How large may an operator's resistance to ground be near isopropanol vapour?

An operator stands on an insulating floor beside a bench wetted with isopropanol. Walking charges the operator, and the path through shoes and floor lets the charge leak away. If the path conducts too poorly, the operator's charge can feed an igniting spark to the grounded bench. The task is to find the largest resistance to ground at which the stored energy stays below the ignition threshold.

The operator holds an insulating polymer wafer box. This box invites a mistake, which is worked through first.

1. Symbols and model values

R is the resistance from the operator to ground, in ohms.
C is the capacitance of the operator to the grounded surroundings.
I is the charging current, taken as a positive magnitude.
V is the operator's potential relative to ground.
W_min is the minimum ignition energy: a discharge that releases less than W_min is taken not to ignite the vapour.
C_b is the capacitance that the box would have if its outer surface were covered with metal foil and the box stood alone among grounded surroundings.

The vapour is represented by a model vapour with an assumed W_min of 0.5 mJ. The other parameters are assumed too: C = 150 pF, C_b = 15 pF and I = 1 µA. All numerical limits below belong to this model.

2. A wrong attempt

The following derivation is wrong, and its answer must not be used.

Step 1. The current I flows onto the operator and leaves through R. In the steady state the voltage is

V = I R.

Step 2. The box is the part nearest to the grounded bench, so the discharge starts from its polymer surface. The box has capacitance C_b and voltage V, so the discharge releases

W = ½ C_b V².

Step 3. The discharge must release less than W_min. With V = I R this requires

½ C_b (I R)² < W_min,

and therefore

R < √(2 W_min / C_b) / I.

With the model values the attempt permits a resistance up to 8.16 × 10⁹ Ω.

Wrong answer: R may be as large as 8.16 × 10⁹ Ω.

3. The symptom

Replace the box by smaller and smaller ones. C_b then tends to zero, and the limit from step 3 grows without bound. An operator who holds nothing would be allowed any resistance to ground.

Yet step 1 gives the operator a voltage I R that grows in proportion to R, whatever is in the hand. The operator is a conductor of capacitance C and stores

½ C (I R)².

This energy also grows without bound. The attempt thus declares an operator safe whose stored energy can exceed any chosen threshold.

The contradiction appears at finite box size as well. Insert the attempt's limit into the operator's stored energy:

½ C (I R)² = ½ C · 2 W_min / C_b = W_min · C / C_b.

For the model values this is 5 mJ, against a threshold of 0.5 mJ. The resistance that was meant to keep the energy below W_min lets the operator store 10 times W_min.

4. The faulty line

The fault lies in step 2:

W = ½ C_b V².

This line applies the energy formula of a charged conductor to a discharge from an insulating surface. It fails for two reasons.

First, the formula gives the energy released when all the charge leaves. On a conductor the charge can move, so all of it can reach the point where the spark starts. On an ideal insulator the charge stays where it was placed. A discharge removes charge from the part of the surface that it reaches, and the rest remains.

A model with two patches shows the effect. Let the box stand alone among grounded surroundings, and divide its surface into two equal patches. Each carries the charge Q/2, with a fixed distribution within the patch. A unit charge on one patch raises the mean potential of that patch by p and that of the other by m, with 0 ≤ m < p. The means are weighted with the charge distributions. For patch charges q₁ and q₂ the electrostatic energy is

U = ½ (p q₁² + 2 m q₁ q₂ + p q₂²).

Before the discharge q₁ = q₂ = Q/2, so

U = (p + m) Q² / 4.

Let the discharge reach patch 1 and leave some charge y on it. Patch 2 keeps Q/2. The remaining energy is

U′ = ½ (p y² + m y Q + p Q² / 4).

Its derivative with respect to y is p y + m Q / 2. The minimum therefore lies at y = −m Q / (2p), where

U′ = (p² − m²) Q² / (8p).

Since p > m, this is positive. Whatever charge the discharge leaves on patch 1, some energy stays behind. The largest share that can be released is

1 − U′/U = (p + m) / (2p),

which is less than 1. For m = p/2, for example, it is 3/4. The full stored energy is therefore not available to a discharge that reaches one patch.

Second, the voltage in step 2 belongs to another body. I R is the potential of the operator, whose mobile charge flows through R. Charge fixed on the polymer surface does not flow through R, so the relation V = I R does not determine the potential which that charge produces.

Correcting the box's energy by a factor would therefore not repair the limit on R. The energy that R controls is stored on the operator, and this is the energy that the condition has to contain.

5. The mended derivation

The premises are these.

(a) The operator is a single conductor with constant capacitance C, and the charge is Q = C V. The box carries no fixed charge, and its effect on the operator's capacitance is included in C.

(b) The path to ground is ohmic, with constant resistance R.

(c) The charging current i(t) may vary, but its magnitude never exceeds I. Charging starts from V = 0.

(d) The spark is so brief that charge supplied by i(t) during the spark is left out.

Step 1: the energy available to a spark.

When the charge remaining on the operator is q, the potential is q/C. Moving a further charge dq to ground releases (q/C) dq. Complete discharge from Q to zero releases

W = ∫ from 0 to Q of (q/C) dq = Q² / (2C) = ½ C V².

Here the formula is justified, because the charge on a conductor can all flow to the spark. Losses along the discharge path can reduce the energy delivered to the gas but cannot raise it above W.

Step 2: the highest voltage.

The current that arrives either charges the capacitance or leaks away:

C dV/dt + V/R = i(t).

With V(0) = 0 the solution is

V(t) = (1/C) ∫ from 0 to t of exp(−(t − s)/(RC)) i(s) ds.

The exponential is positive and |i(s)| ≤ I. Replacing i(s) by I therefore gives an upper bound:

|V(t)| ≤ I R [1 − exp(−t/(RC))] < I R.

For a constant current I the first relation is an equality, and the voltage approaches I R at long times.

Step 3: the limit on the resistance.

From steps 1 and 2, the stored energy at every finite time satisfies

W(t) < ½ C (I R)².

It stays below W_min if ½ C (I R)² ≤ W_min. Both sides are positive, so taking the root gives

R ≤ R_max, with R_max = √(2 W_min / C) / I.

The strict condition R < R_max also keeps the long-time limit of the energy below W_min.

Step 4: why this is the largest value.

Suppose that R > R_max and that the current is constant at I. The voltage then approaches I R, which lies above the critical voltage

V_c = √(2 W_min / C) = I R_max.

The operator must therefore reach V_c after a finite time. Setting I R [1 − exp(−t/(RC))] = I R_max gives

t* = −R C ln(1 − R_max/R).

After t* the stored energy exceeds W_min. No larger resistance can therefore guarantee the energy condition for charging of unlimited duration.

With the model values, V_c = 2.58 kV and

R_max = 2.58 × 10⁹ Ω.

6. The size of the error

The two limits differ by the factor

R_wrong / R_max = √(C / C_b),

which is 3.16 here. The error lies on the dangerous side, because C_b is smaller than C and the attempt permits too large a resistance.

At constant current, the long-time limit of the stored energy is proportional to the square of the resistance. At the attempt's limit the operator's voltage approaches 8.16 kV and the stored energy approaches 5 mJ. Under constant current, an initially uncharged operator reaches W_min after 0.466 s.

Three given resistances show what the mistake does to an acceptance check. The voltage and energy are long-time limits at constant current.

R = 10⁹ Ω
Voltage: 1 kV. Energy: 0.0750 mJ.
Wrong attempt: accept. Mended criterion: accept.

R = 5 × 10⁹ Ω
Voltage: 5 kV. Energy: 1.88 mJ.
Wrong attempt: accept. Mended criterion: reject.

R = 10¹⁰ Ω
Voltage: 10 kV. Energy: 7.50 mJ.
Wrong attempt: reject. Mended criterion: reject.

The middle case is the hazardous one. Its resistance lies between the two limits, so the attempt accepts a path to ground that lets the operator store more than W_min.

Which resistances does the attempt accept although the operator can store more than W_min? The plot shows the long-time limit of the operator's stored energy, ½ C (I R)², and the attempt's energy, ½ C_b (I R)², against R for a constant current I = 1 µA, with C = 150 pF, C_b = 15 pF and W_min = 0.5 mJ. Between the two vertical lines the operator's curve already lies above W_min, while the attempt's curve is still below it.

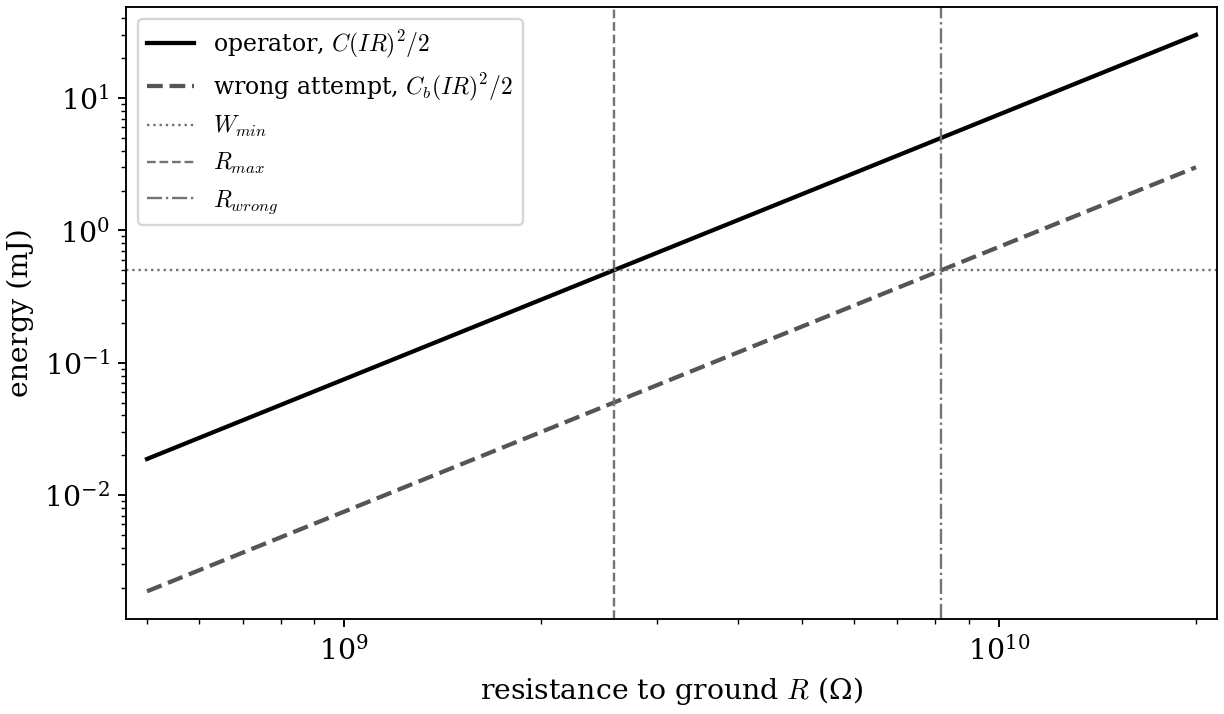

7. Using the criterion

The formula shows how the limit responds to its inputs. Doubling the charging current halves R_max. Doubling the capacitance divides it by √2, and so does halving the ignition energy. For a conservative limit, I and C must therefore be upper bounds and W_min a lower bound for the situation considered.

A margin in energy translates into a smaller margin in resistance. To keep the stored energy below a fraction f of W_min, replace W_min by f W_min:

R ≤ √f · R_max.

For f = 1/4 the permitted resistance is half of R_max, which is 1.29 × 10⁹ Ω in the model.

The stored energy at a given moment can also be checked through the voltage. With C known, the stored energy is below W_min when |V| < V_c. This check does not require the charging current.

Passing the criterion does not clear the polymer box. If its surface is charged, the fixed charge does not drain through R, and a better path from the operator to ground does not remove it. A discharge from that surface needs its own assessment, based on the charge that the discharge can reach and the energy it can release.

8. Problems with solutions

Problem 1. With both feet on the floor, an operator has a given resistance to ground of 2 × 10⁹ Ω. The two feet provide equal and independent paths. Does the operator still meet the criterion when one foot is lifted for an unlimited time? Take C as unchanged.

Solution. Two equal resistances in parallel give half the resistance of one. The path through a single foot therefore has twice the reading, or 4.00 × 10⁹ Ω. The reading with both feet down lies below R_max, but the value for one foot lies above it. At constant current I the stored energy approaches 1.20 mJ, which exceeds W_min. The criterion is met on two feet and violated on one. To cover both cases, the two-foot reading must not exceed R_max/2.

Problem 2. Close to a grounded tool, the operator has an assumed larger capacitance C₁ = 300 pF. After charging there, the operator steps back so quickly that no charge is gained or lost, and the capacitance falls to C = 150 pF. Which resistance keeps the stored energy below W_min after this step?

Solution. Near the tool the charge stays below C₁ I R. Stepping back preserves the charge, so the new energy is below

(C₁ I R)² / (2C).

Requiring this bound not to exceed W_min gives

R ≤ √(2 W_min C) / (C₁ I) = R_max · C / C₁.

The numerical limit is 1.29 × 10⁹ Ω. It is lower than R_max because the operator stores more energy near the tool at the same voltage, and the fall in capacitance at fixed charge raises this energy further.

Problem 3. The resistance to ground is fixed at 5 × 10⁹ Ω. Which constant charging current can be tolerated?

Solution. The long-time voltage I R must not exceed V_c, so I ≤ V_c / R. This gives 0.516 µA. The assumed current of 1 µA is larger, in agreement with the rejection of this resistance in section 6.

9. Result

For an isolated conductor charged from zero by a current of magnitude at most I, the stored energy remains below W_min at every finite time if

R ≤ √(2 W_min / C) / I.

C is the capacitance of the conductor whose charge flows through R. In the setting treated here that conductor is the operator, even when the insulating box is nearer to the bench.